# Attenuation, mixture rule and information depth in X-ray diffraction

## Conventions

A parallel, monochromatic beam of wavelength $\lambda$, wave number $k=2\pi/\lambda$, intensity $I_0$ (power per unit area) and cross-sectional area $S$ falls on a flat, homogeneous plate of thickness $t$. The plate intercepts the whole beam, and the detector accepts the whole diffracted beam. The depth $z$ is measured from the entrance face along its normal.

The incident and diffracted beams lie in a plane that contains this normal. They make glancing angles $\alpha$ and $\beta$ with the faces, and the scattering angle is $2\theta$. In *reflection* the diffracted beam leaves through the entrance face and $\alpha+\beta=2\theta$; the reflection is *symmetric* when $\alpha=\beta=\theta$. In *symmetric transmission* it leaves through the back face and both beams make the angle $\theta$ with the normal, so that $\sin\alpha=\sin\beta=\cos\theta$.

The plate has mass density $\rho$. Element $j$ has mass fraction $w_j$, molar mass $A_j$ and number density $n_j$. Its total cross-section per atom at the wavelength $\lambda$, absorption and scattering together, is $\sigma_j$. The Avogadro constant is $N_A$.

The *signal* $P$ of a Bragg reflection is the diffracted power for a powder, and the power integrated over the rocking angle for a single crystal. Without attenuation a volume $V$ would give $P=QI_0V$, which defines the scattering strength $Q$. With attenuation,

$$P=QI_0V_{\mathrm{eff}}$$

defines the effective volume $V_{\mathrm{eff}}$. Diffraction is taken to be elastic and to occur once (the kinematical approximation). The glancing angles are taken to lie well above the critical angle of total reflection, and refraction and specular reflection at the faces are neglected.

## Statement

**Attenuation and mixture rule.** After a path $x$ in the material the intensity is $I=I_0e^{-\mu x}$, with the linear attenuation coefficient

$$\mu=\sum_j n_j\sigma_j=\rho\sum_j w_j\left(\frac{\mu}{\rho}\right)_j,\qquad \left(\frac{\mu}{\rho}\right)_j=\frac{N_A\sigma_j}{A_j}.\tag{1}$$

**Reflection.** For glancing angles $\alpha$ and $\beta$ well above the critical angle,

$$V_{\mathrm{eff}}=\frac{S\tau}{\sin\alpha}\,G(t),\qquad G(t)=1-e^{-t/\tau},\qquad \tau=\frac{\sin\alpha\,\sin\beta}{\mu(\sin\alpha+\sin\beta)}.\tag{2}$$

Here $G(t)$ is the fraction of the signal of an infinitely thick plate that is diffracted within the depth $t$. The length $\tau$ is the information depth, or $1/e$ depth.

**Symmetric reflection.** For $\alpha=\beta=\theta$,

$$G(t)=1-\exp\left(-\frac{2\mu t}{\sin\theta}\right),\qquad V_{\mathrm{eff}}(t\to\infty)=\frac{S}{2\mu}.\tag{3}$$

The absorption factor $1/(2\mu)$ of a thick plate is independent of the angle.

**Symmetric transmission.** The effective volume and the thickness that maximises it are

$$V_{\mathrm{eff}}=\frac{St}{\cos\theta}\exp\left(-\frac{\mu t}{\cos\theta}\right),\qquad t_{\mathrm{opt}}=\frac{\cos\theta}{\mu},\qquad V_{\mathrm{eff}}(t_{\mathrm{opt}})=\frac{S}{e\mu}.\tag{4}$$

## First derivation: photon survival along rays

### Survival probability

Enclose a straight path of length $x$ in a column of cross-sectional area $B$. The column holds $n_jBx$ atoms of element $j$. Let each be placed uniformly over the area $B$, independently of the others. By the meaning of a cross-section, one such atom removes a photon from the path with probability $\sigma_j/B$.

The photon survives if every atom misses it. Independent probabilities multiply, so the survival probability is

$$T=\prod_j\left(1-\frac{\sigma_j}{B}\right)^{n_jBx},\qquad \ln T=x\sum_j n_jB\ln\left(1-\frac{\sigma_j}{B}\right).$$

As $B\to\infty$ at fixed number densities, $B\ln(1-\sigma_j/B)\to-\sigma_j$. Hence $T=e^{-\mu x}$ with $\mu=\sum_j n_j\sigma_j$.

A unit volume contains the mass $\rho w_j$ of element $j$, which is $\rho w_j/A_j$ moles. Therefore

$$n_j=\frac{\rho w_jN_A}{A_j},\tag{5}$$

and $\mu=\rho\sum_j w_jN_A\sigma_j/A_j$. For a pure element this reduces to $\mu/\rho=N_A\sigma_j/A_j$, which identifies each term of the sum and proves (1).

### Reflection

The beam illuminates the area $S/\sin\alpha$ of every plane parallel to the surface. The layer between $z$ and $z+dz$ thus offers the volume $S\,dz/\sin\alpha$. A photon diffracted in this layer travels $z/\sin\alpha$ on the way in and $z/\sin\beta$ on the way out. Its wavelength is unchanged, so the same $\mu$ applies to both paths. The two survival probabilities multiply:

$$dP=QI_0\,\frac{S\,dz}{\sin\alpha}\exp\left[-\mu z\left(\frac{1}{\sin\alpha}+\frac{1}{\sin\beta}\right)\right].$$

The exponent is $-z/\tau$, with $\tau$ as in (2). Adding the signals of all layers gives

$$V_{\mathrm{eff}}=\frac{S}{\sin\alpha}\int_0^t e^{-z/\tau}\,dz=\frac{S\tau}{\sin\alpha}\left(1-e^{-t/\tau}\right).$$

For an infinitely thick plate this becomes

$$V_\infty=\frac{S\tau}{\sin\alpha}=\frac{S}{\mu}\,\frac{\sin\beta}{\sin\alpha+\sin\beta}.\tag{6}$$

The ratio $V_{\mathrm{eff}}/V_\infty$ is $G(t)$, which proves (2). For an infinitely thick plate, the depths at which the detected photons were diffracted have the normalised distribution $e^{-z/\tau}/\tau$, whose mean is $\tau$.

For $\alpha=\beta=\theta$ the depth is $\tau=\sin\theta/(2\mu)$, and (3) follows. The illuminated area varies as $1/\sin\theta$ and the information depth as $\sin\theta$, so their product $S/(2\mu)$ does not depend on the angle.

### Symmetric transmission

The layer at depth $z$ now offers the volume $S\,dz/\cos\theta$. The path is $z/\cos\theta$ before diffraction and $(t-z)/\cos\theta$ after it. The total, $t/\cos\theta$, is the same for every layer, and so

$$V_{\mathrm{eff}}=\frac{S}{\cos\theta}\int_0^t e^{-\mu t/\cos\theta}\,dz=\frac{St}{\cos\theta}\,e^{-\mu t/\cos\theta}.$$

The derivative with respect to the thickness is

$$\frac{dV_{\mathrm{eff}}}{dt}=\frac{S}{\cos\theta}\left(1-\frac{\mu t}{\cos\theta}\right)e^{-\mu t/\cos\theta}.$$

It is positive below $t=\cos\theta/\mu$ and negative above, so this thickness gives the maximum. The value there is $S/(e\mu)$, which proves (4).

## Second derivation: coherent waves in a crystal

### Wave equation

Describe the radiation by a scalar wave $\psi$, corresponding to polarisation normal to the scattering plane, and take $e^{ikr}/r$ to be outgoing. An atom of element $j$ in a plane wave of unit amplitude emits $f_je^{ikr}/r$, where the scattering amplitude $f_j$ is a complex length that depends on the scattering angle. With this convention the optical theorem relates the total cross-section to the forward amplitude:

$$\sigma_j=\frac{4\pi}{k}\,\mathrm{Im}\,f_j(0).$$

Since $(\nabla^2+k^2)(e^{ikr}/r)=-4\pi\delta(\mathbf r)$, scatterers that are driven by the local wave and have the scattering-length density $b(\mathbf r)$ give

$$\left[\nabla^2+k^2+4\pi b(\mathbf r)\right]\psi=0.$$

In a crystal $b$ is periodic. Write $4\pi b=U+U_ge^{i\mathbf g\cdot\mathbf r}+\dots$, where $\mathbf g$ is the reciprocal-lattice vector of the reflection, of length $g=2k\sin\theta$. The coefficients are

$$U=4\pi\sum_j n_jf_j(0),\qquad U_g=\frac{4\pi F}{v}.$$

Here $v$ is the volume of the unit cell, and the structure factor $F=\sum_a f_a(2\theta)\,e^{-i\mathbf g\cdot\mathbf r_a}$ is a sum over its atoms.

### Attenuation from the mean density

Away from any Bragg condition, keep the mean term $U$. A plane wave entering at the glancing angle $\alpha$ retains its tangential wave number $k\cos\alpha$. The wave equation then fixes the normal wave number:

$$\kappa_\alpha=\sqrt{k^2\sin^2\alpha+U}\simeq k\sin\alpha+\frac{U}{2k\sin\alpha}.\tag{7}$$

The root is the one with positive imaginary part, and the expansion takes $|U|\ll k^2\sin^2\alpha$. The intensity falls as

$$\left|e^{i\kappa_\alpha z}\right|^2=\exp\left(-\frac{\mathrm{Im}\,U}{k}\,\frac{z}{\sin\alpha}\right).$$

Since $z/\sin\alpha$ is the path length, this is exponential attenuation with $\mu=\mathrm{Im}\,U/k$. The optical theorem turns it into

$$\mu=\frac{4\pi}{k}\sum_j n_j\,\mathrm{Im}\,f_j(0)=\sum_j n_j\sigma_j.$$

Expressing the number densities by mass fractions, $n_j=\rho w_jN_A/A_j$, gives (1). On this route the mixture rule follows from the addition of forward amplitudes.

### Equations for the two waves

Near the Bragg condition put

$$\psi=D_0(z)\,e^{i\mathbf k_0\cdot\mathbf r}+D_g(z)\,e^{i\mathbf k_g\cdot\mathbf r}.$$

The incident wave vector $\mathbf k_0$ has length $k$ and normal component $k\sin\alpha$. The vector $\mathbf k_g$ has length $k$ and the same tangential component as $\mathbf k_0+\mathbf g$. Its normal component is $k\gamma$, with $\gamma=-\sin\beta$ in reflection and $\gamma=+\sin\beta$ in transmission. The mismatch $q$ is defined by $\mathbf k_0+\mathbf g-\mathbf k_g=q\hat{\mathbf z}$.

Insert $\psi$ into the wave equation and collect the terms belonging to each wave. Take the amplitudes to vary slowly, so that their second derivatives are dropped, and omit the action of $D_g$ back on $D_0$. Then

$$2ik\sin\alpha\,D_0'+UD_0=0,\qquad 2ik\gamma\,D_g'+UD_g=-U_gD_0\,e^{iqz}.\tag{8}$$

With $D_0(0)=1$ the first equation gives $D_0=\exp[iUz/(2k\sin\alpha)]$. The flux through a face is proportional to the squared amplitude times the sine of the glancing angle. The ratio of diffracted to incident power is therefore $R=(\sin\beta/\sin\alpha)\,|D_g|^2$, with $D_g$ taken at the exit face.

Now rock the crystal so that the beam meets the lattice planes at $\theta+\varepsilon$. To first order in $\varepsilon$,

$$|\mathbf k_0+\mathbf g|^2-k^2=g^2-2kg\sin(\theta+\varepsilon)\simeq-2k^2\varepsilon\sin2\theta.$$

The left side also equals $|\mathbf k_g+q\hat{\mathbf z}|^2-k^2\simeq2k\gamma q$. Hence

$$q=-\frac{k\sin2\theta}{\gamma}\,\varepsilon,\qquad |d\varepsilon|=\frac{\sin\beta}{k\sin2\theta}\,|dq|.\tag{9}$$

The signal is $P=I_0S\int R\,d\varepsilon$.

### Reflection

No diffracted wave enters through the back face, so $D_g(t)=0$. Multiply the second of equations (8) by the integrating factor $\exp[iUz/(2k\sin\beta)]$ and integrate from $0$ to $t$:

$$D_g(0)=\frac{iU_g}{2k\sin\beta}\int_0^t e^{ipz}\,e^{-z/(2\tau)}\,dz.\tag{10}$$

The real and imaginary parts of $U$ have been separated into

$$p=q+\frac{\mathrm{Re}\,U}{2k}\left(\frac1{\sin\alpha}+\frac1{\sin\beta}\right),\qquad \frac1\tau=\frac{\mathrm{Im}\,U}{k}\left(\frac1{\sin\alpha}+\frac1{\sin\beta}\right).$$

Because $\mathrm{Im}\,U/k=\mu$, this $\tau$ is the depth stated in (2). Carrying out the integral gives the rocking curve

$$R=\frac{|U_g|^2}{4k^2\sin\alpha\sin\beta}\;\frac{1-2e^{-t/(2\tau)}\cos pt+e^{-t/\tau}}{p^2+1/(4\tau^2)}.\tag{11}$$

Its area follows from Parseval's theorem, since (10) is the Fourier transform of a square-integrable function:

$$\int_{-\infty}^{\infty}\left|\int_0^t e^{ipz}e^{-z/(2\tau)}\,dz\right|^2dp=2\pi\int_0^t e^{-z/\tau}\,dz=2\pi\tau\left(1-e^{-t/\tau}\right).$$

The real part of $U$ shifts the curve and leaves its area unchanged. With $dp=dq$ and (9),

$$P=QI_0\,\frac{S\tau}{\sin\alpha}\left(1-e^{-t/\tau}\right),\qquad Q=\frac{\pi|U_g|^2}{2k^3\sin2\theta}=\frac{\lambda^3|F|^2}{v^2\sin2\theta}.\tag{12}$$

As $\mu\to0$ the factor that multiplies $QI_0$ tends to the illuminated volume $St/\sin\alpha$, so this $Q$ is the scattering strength defined at the outset. Equation (12) proves (2), and setting $\alpha=\beta=\theta$ gives (3).

### Symmetric transmission

Here $\gamma=\sin\alpha=\cos\theta$, and the boundary condition is $D_g(0)=0$. Both waves have the same propagation factor, which therefore comes out of the integral:

$$D_g(t)=\frac{iU_g}{2k\cos\theta}\exp\left(\frac{iUt}{2k\cos\theta}\right)\int_0^t e^{iqz}\,dz.$$

The rocking curve is

$$R=\frac{|U_g|^2}{4k^2\cos^2\theta}\,e^{-\mu t/\cos\theta}\,\frac{4\sin^2(qt/2)}{q^2}.$$

By Parseval's theorem the last factor has the area $2\pi t$ in $q$. With (9) and the $Q$ of (12),

$$P=QI_0\,\frac{St}{\cos\theta}\,e^{-\mu t/\cos\theta}.$$

In terms of $y=\mu t/\cos\theta$ the effective volume is $(S/\mu)\,ye^{-y}$. The inequality $y\le e^{y-1}$, with equality at $y=1$, bounds it by $S/(e\mu)$ and places the maximum at $t=\cos\theta/\mu$. This proves (4).

## What each route assumes

**Shared premises.** The plate is flat, and its composition, density and scattering strength are uniform. Each atom keeps its cross-section whatever its neighbours are, which makes $(\mu/\rho)_j$ a property of the element and the wavelength. Radiation removed from a beam does not return to it, and the Bragg reflection itself does not deplete the incident beam.

**The ray route.** Photons travel on straight lines, with no refraction or reflection at the faces. For the purpose of attenuation the atoms are placed independently, and crystalline order enters through $Q$. The signals of different volume elements add without interference, as for mutually incoherent crystallites that are small compared with $t$ and $\tau$. No periodicity across the plate is required, and $Q$ is left undetermined.

**The wave route.** The plate is one coherent crystal, a single reflection is excited, and the beam is wide enough to be treated as a plane wave. The slowly varying amplitudes require $|U|\ll k^2\sin^2\alpha$ and $|U|\ll k^2\sin^2\beta$. The rocking curve must be narrow enough for $\alpha$, $\beta$ and $F$ to be held constant across it. For a thick plate, (11) is a Lorentzian whose full width at half maximum and peak height are

$$\Delta\varepsilon=\frac{\sin\beta}{k\tau\sin2\theta},\qquad R_{\max}=\frac{|U_g|^2\tau^2}{k^2\sin\alpha\sin\beta}.$$

Across this width $\alpha$ changes by $\Delta\varepsilon$. The tangential component of $\mathbf g$ fixes $\cos\beta-\cos\alpha$, so $\beta$ changes by $\Delta\varepsilon\,\sin\alpha/\sin\beta$. The premise of a narrow curve then reads $\Delta\varepsilon\ll\alpha$ and $\Delta\varepsilon\,\sin\alpha/\sin\beta\ll\beta$, and that of an undepleted incident beam reads $R_{\max}\ll1$.

**Why the results agree.** Integration over the rocking angle removes the interference between different depths, because $\int e^{ip(z-z')}dp=2\pi\delta(z-z')$. The wave route thus derives the addition of signals that the ray route assumes. For a coherent crystal, $G$ accordingly refers to the integrated signal. At the fixed angle $p=0$, (11) gives instead the thickness dependence $(1-e^{-t/(2\tau)})^2$. At $t=\tau$ this is 0.155, whereas $G$ is 0.632.

## Application to a Kβ filter

A foil of thickness $x$ at normal incidence transmits the fractions $e^{-\mu_{K\alpha}x}$ and $e^{-\mu_{K\beta}x}$ of two lines Kα and Kβ. Let $\mu_{K\beta}>\mu_{K\alpha}$. Reducing the Kβ intensity by a factor $s$ requires $e^{-\mu_{K\beta}x_1}=1/s$. Reducing the *ratio* of Kβ to Kα by that factor requires $e^{-(\mu_{K\beta}-\mu_{K\alpha})x_2}=1/s$. Thus

$$x_1=\frac{\ln s}{\mu_{K\beta}},\qquad x_2=\frac{\ln s}{\mu_{K\beta}-\mu_{K\alpha}}.\tag{13}$$

Take a model of a nickel filter for copper K radiation, with an assumed density of 9 g/cm³ and an absorption edge assumed to lie between the lines. Its assumed mass attenuation coefficients are 50 cm²/g for Kα and 280 cm²/g for Kβ. The results below belong to this model.

The linear coefficients are $\mu_{K\alpha}$ = 450 cm⁻¹ and $\mu_{K\beta}$ = 2520 cm⁻¹. For $s$ = 100, equation (13) gives:

| Quantity reduced by $s$ | Thickness (µm) | Mass per area (mg/cm²) | Kα transmitted (%) | Kβ transmitted (%) |
|---|---|---|---|---|
| Kβ intensity | 18.3 | 16.4 | 43.9 | 1 |
| Ratio of Kβ to Kα | 22.2 | 20.0 | 36.7 | 0.367 |

The thinner foil attenuates Kα as well, so it lowers the ratio of the lines by a factor of 43.9, which is less than $s$. By (1) and (13), the required mass per area and the transmitted fractions are fixed by $s$ and the mass attenuation coefficients, independently of the density.

## Application to a silicide layer

Take a model silicide with one Ni atom per Si atom and atomic masses of 58.693 amu and 28.085 amu. The mass fractions are 0.676 for Ni and 0.324 for Si. Assume a density of 6 g/cm³ and a Kα coefficient of 60 cm²/g for Si, and keep the assumed Kα coefficient of the filter for Ni. Equation (1) gives the model $\mu/\rho$ = 53.2 cm²/g and $1/\mu$ = 31.3 µm.

Let the Bragg angle be $\theta$ = 25°, and consider a film 100 nm thick. Equations (2) and (6) give:

| $\alpha$ (°) | $\beta$ (°) | $\tau$ (µm) | $G$ of the film (%) | $2\mu V_\infty/S$ |
|---|---|---|---|---|
| 25 | 25 | 6.62 | 1.50 | 1 |
| 10 | 40 | 4.28 | 2.31 | 1.57 |
| 2 | 48 | 1.04 | 9.14 | 1.91 |

The function $1/\sin\alpha$ is convex between $0$ and $\pi$, so $1/\sin\alpha+1/\sin\beta\ge2/\sin\theta$ at fixed $\alpha+\beta=2\theta$. The symmetric setting therefore has the greatest information depth. For randomly oriented crystallites $Q$ is the same in all three settings, and the film gives 11.6 times as much signal in the last setting as in the first.

The expansion (7) can be checked for these angles. With the roots kept, the amplitude returned from depth $z$ carries the factor $e^{i(\kappa_\alpha+\kappa_\beta)z}$, and the depth becomes $1/[2\,\mathrm{Im}(\kappa_\alpha+\kappa_\beta)]$. Assume a wavelength of 0.15 nm and $-\mathrm{Re}\,U/k^2$ = 4 × 10⁻⁵. At $\alpha$ = 2° this depth is smaller than $\tau$ by 1.58 %, and the relative difference is less in the other two settings.

Inverting (2), a fraction $G$ of the thick-plate signal arises within the depth $-\tau\ln(1-G)$. In symmetric reflection the model silicide yields 99 % of that signal from its top 30.5 µm. In symmetric transmission at the same Bragg angle its optimum thickness is 28.4 µm. By (3) and (4), a plate of that thickness gives $2/e$ = 0.736 times the signal of a thick plate in symmetric reflection with the same $Q$.

Equations (2) and (4) extend this comparison to any thickness, and the figure shows $2\mu V_{\mathrm{eff}}/S$ against $t$ for the model silicide, with $\theta$ = 25° and $1/\mu$ = 31.3 µm held fixed. In reflection the signal saturates once $t$ exceeds a few $\tau$, and a smaller $\alpha$ brings it sooner to a higher plateau, 1.91 at $\alpha$ = 2° against 1 in the symmetric setting. In transmission it passes through its maximum of $2/e$ at $t_{\mathrm{opt}}$ and then falls towards zero, because every detected photon must cross the whole plate.

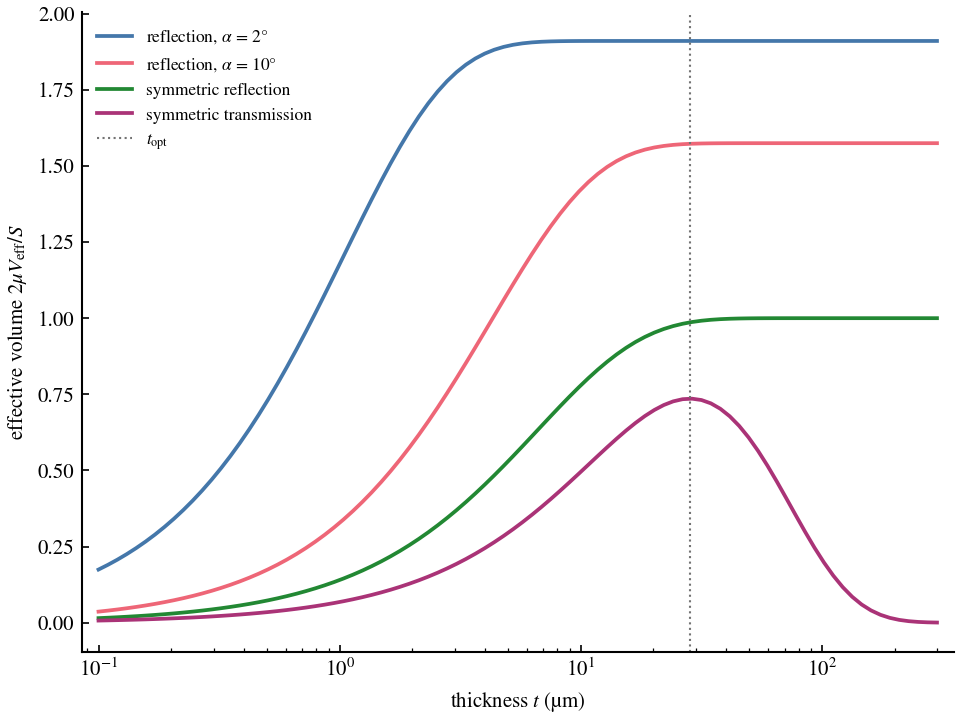

